## Residual error of Laurent factorisation at coincident jumps

### Convention and general statement

Let $f$ and $g$ have period $2\pi$ in $x$, with Fourier coefficients
$$f_n=\frac1{2\pi}\int_{-\pi}^{\pi}f(x)\,e^{-inx}\,dx .$$
The truncated Laurent product keeps the harmonics $-M,\dots,M$ of both $g$ and the product:
$$H_M(x)=\sum_{n=-M}^{M}e^{inx}\sum_{m=-M}^{M}f_{n-m}\,g_m .$$
The coefficients of $f$ therefore enter up to order $2M$. At a jump $x_0$, write $f^\pm$ and $g^\pm$ for the one-sided limits, $\Delta f=f^+-f^-$ and $\Delta g=g^+-g^-$.

Li's factorisation theorem (1996) gives the following limit for functions that are twice continuously differentiable up to the ends of finitely many pieces:
$$\lim_{M\to\infty}H_M(x_0)=\frac{f^+g^++f^-g^-}{2}-\frac{\Delta f\,\Delta g}{8}.\tag{1}$$
The first term is the mean value of $fg$ at the jump. The second is the residual error, and it contains the product of the two jumps, not the jump of $fg$. A grating with two equal halves shows this in closed form.

### The two-level model

Let $s(x)=1$ for $0<x<\pi$ and $s(x)=-1$ for $-\pi<x<0$, continued periodically. Take
$$f=\bar f+\tfrac12\Delta f\,s,\qquad g=\bar g+\tfrac12\Delta g\,s,$$
where $\bar f=(f^++f^-)/2$ and $\bar g=(g^++g^-)/2$. Both functions jump at $x=0$. Direct integration gives
$$s_n=\frac{2}{i\pi n}\ \ (n\ \text{odd}),\qquad s_n=0\ \ (n\ \text{even}).$$

At $x=0$ the terms linear in $s$ cancel, because $s_{-n}=-s_n$. What remains is
$$H_M(0)=\bar f\bar g+\frac{\Delta f\,\Delta g}{4}P_M,\qquad P_M=\sum_{n=-M}^{M}\sum_{m=-M}^{M}s_{n-m}s_m .\tag{2}$$

The smallest case with a jump term is $M=1$, with three harmonics. Its two nonzero quadratic terms are $s_1s_{-1}$ and $s_{-1}s_1$, each equal to $4/\pi^2$. Hence $P_1=8/\pi^2$ and
$$H_1(0)=\bar f\bar g+\frac{2}{\pi^2}\Delta f\,\Delta g .$$

### Closed form for every truncation

A term of $P_M$ is nonzero only if $m$ and $n-m$ are odd, so $n$ is even. Averaging the terms with $n$ and $-n$ gives
$$P_M=\frac4{\pi^2}\sum_{\substack{m\ \text{odd}\\|m|\le M}}\ \sum_{\substack{n\ \text{even}\\|n|\le M}}\frac1{m^2-n^2}.$$

Now raise the truncation from $N-1$ to $N$. If $N$ is odd, the new terms have $m=\pm N$ and enter with a positive sign. If $N$ is even, they have $n=\pm N$ and enter with a negative sign. In both cases the other index $q$ runs over $-(N-1),-(N-3),\dots,N-1$. Partial fractions and the symmetry $q\to-q$ give
$$\sum_q\frac1{N^2-q^2}=\frac1N\sum_q\frac1{N-q}=\frac{O_N}{N},\qquad O_N=\sum_{k=1}^{N}\frac1{2k-1}.$$
Since $P_0=0$, adding the steps yields
$$P_M=\frac8{\pi^2}\sum_{N=1}^{M}(-1)^{N-1}\frac{O_N}{N}.\tag{3}$$

### The limit

The quantity $O_N/N$ is the average of the first $N$ members of the decreasing sequence $1,\tfrac13,\tfrac15,\dots$, which tends to zero. The average therefore also decreases to zero, and the alternating series (3) converges.

To find its sum, multiply the power series of $\arctan t$ and $1/(1+t^2)$ for $|t|<1$:
$$\frac{d}{dt}(\arctan t)^2=\frac{2\arctan t}{1+t^2}=2\sum_{N=1}^{\infty}(-1)^{N-1}O_N\,t^{2N-1}.$$
Integration from zero gives
$$(\arctan t)^2=\sum_{N=1}^{\infty}(-1)^{N-1}\frac{O_N}{N}t^{2N}.$$
Because the series converges at $t=1$, Abel's theorem permits the limit $t\to1^-$. The sum is $(\pi/4)^2=\pi^2/16$, so
$$\lim_{M\to\infty}P_M=\frac12 .$$

Equation (2) then becomes
$$\lim_{M\to\infty}H_M(0)=\bar f\bar g+\frac{\Delta f\,\Delta g}{8}.$$
The mean value of the product is
$$\frac{f^+g^++f^-g^-}{2}=\bar f\bar g+\frac{\Delta f\,\Delta g}{4},$$
so the model's limit is the mean value minus $\Delta f\,\Delta g/8$, in agreement with (1). It lies halfway between the product of the means and the mean of the product.

The alternating series also bounds the distance from the limit:
$$|H_M(0)-H_\infty(0)|\le\frac{2}{\pi^2}|\Delta f\,\Delta g|\,\frac{O_{M+1}}{M+1},$$
where $H_\infty(0)$ denotes the limit.

### Normal electric field at a metal–air wall

Apply the model to a grating of equal metal lines and air spaces, with $x$ normal to the walls and scaled so that one period is $2\pi$. Metal fills $0<x<\pi$. Fields vary in time as $e^{-i\omega t}$. At a vacuum wavelength of 550 nm the model metal has an assumed relative permittivity $\varepsilon_m$ with real part −40 and imaginary part 12; the relative permittivity of air is set to 1.

Prescribe a normal displacement $D_0$ that is uniform across the period. With $\varepsilon_0$ the vacuum permittivity, set
$$f=\varepsilon(x),\qquad g=\frac{\varepsilon_0E_x(x)}{D_0}=\frac1{\varepsilon(x)} .$$
Then $fg=1$ on both sides of the wall, while the factors jump by
$$\Delta f=\varepsilon_m-1,\qquad \Delta g=\frac1{\varepsilon_m}-1 .$$
From (2), with $\bar f\bar g=1-\Delta f\,\Delta g/4$,
$$H_M(0)=1-\frac{\Delta f\,\Delta g}{4}(1-P_M),\qquad
H_\infty(0)=1+\frac{(\varepsilon_m-1)^2}{8\varepsilon_m}.\tag{4}$$

The following values come from (3) and (4). The correct normalised displacement is 1 in every row.

| $M$ | $P_M$ | $\mathrm{Re}\,H_M(0)$ | $\mathrm{Im}\,H_M(0)$ |
|---:|---:|---:|---:|
| 1 | 0.811 | −0.990 | 0.568 |
| 2 | 0.270 | −6.67 | 2.19 |
| 9 | 0.590 | −3.31 | 1.23 |
| 10 | 0.417 | −5.13 | 1.75 |
| 49 | 0.524 | −4.00 | 1.43 |
| 50 | 0.476 | −4.50 | 1.57 |
| $\infty$ | 1/2 | −4.25 | 1.50 |

Odd truncations have $P_M>1/2$ and even ones $P_M<1/2$, as the alternating series requires. The limiting error $H_\infty(0)-1$ has real part −5.25 and imaginary part 1.50. The reconstructed displacement at the wall thus has a negative real part in the limit, although the prescribed displacement is uniform and equal to 1 in these units.

The plot below shows $\mathrm{Re}\,H_M(x)$ from the wall into the metal for two truncations, with the real part of $\varepsilon_m$ fixed at −40 and its imaginary part at 12. With more harmonics the region of large error narrows towards the wall, but the value at $x=0$ stays near its negative limit instead of approaching the prescribed displacement.

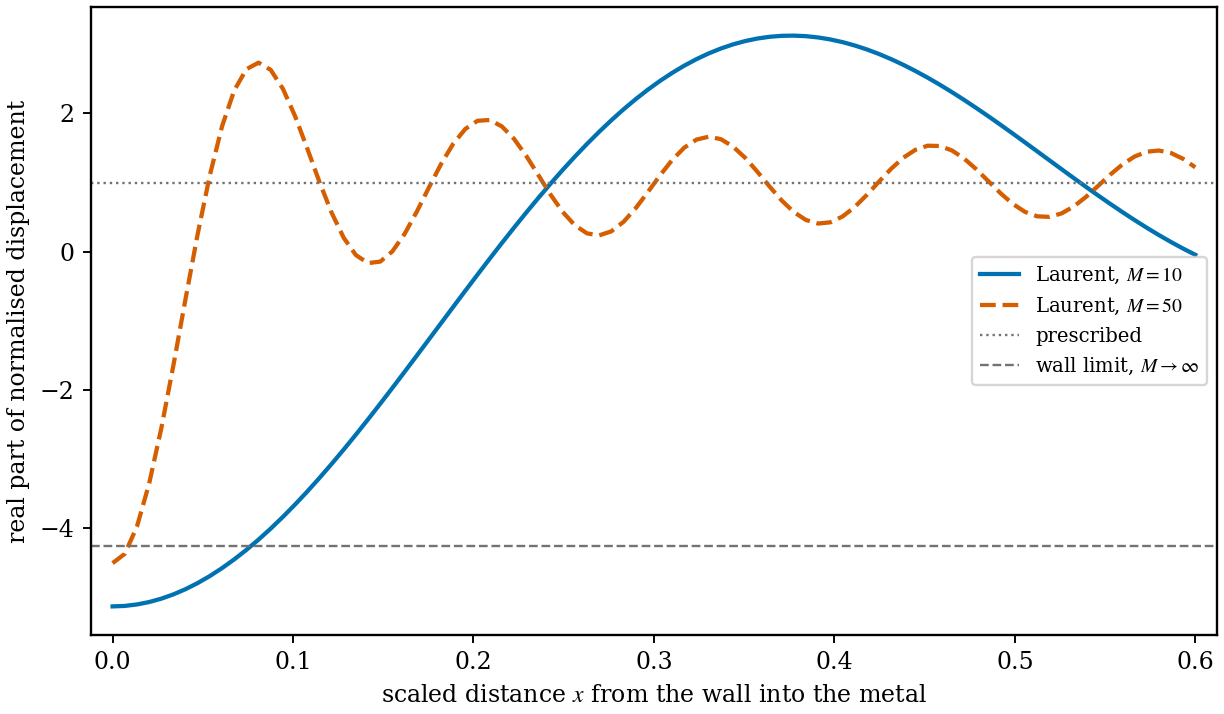

The wall at $x=\pi$ gives the same values. There each harmonic acquires the factor $(-1)^n$; the linear terms still cancel, and the quadratic terms have even $n$. Both jumps change sign, which leaves their product unchanged.

### The inverse rule in the same model

Let $A$ be the matrix with elements $A_{nm}=(1/\varepsilon)_{n-m}$, where $|n|,|m|\le M$. The inverse rule forms the product coefficients as $A^{-1}\mathbf g$, where $\mathbf g$ contains $g_{-M},\dots,g_M$.

The inverse exists here. For a nonzero vector $\mathbf v$, let $v(x)=\sum_n v_ne^{inx}$. Then
$$\mathbf v^\dagger A\mathbf v=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{|v(x)|^2}{\varepsilon(x)}\,dx .$$
A nonzero trigonometric polynomial has finitely many zeros in a period, so the metal half contributes a nonzero imaginary part when $\mathrm{Im}\,\varepsilon_m>0$. Hence $A\mathbf v\ne0$.

Since $g=1/\varepsilon$, the vector $\mathbf g$ is the central column of $A$. Therefore $A^{-1}\mathbf g$ has the entry 1 at $n=0$ and zeros elsewhere. The reconstructed displacement equals 1 at every $x$ and for every $M$, so the residual error in (4) comes from the Laurent factorisation, not from the prescribed field.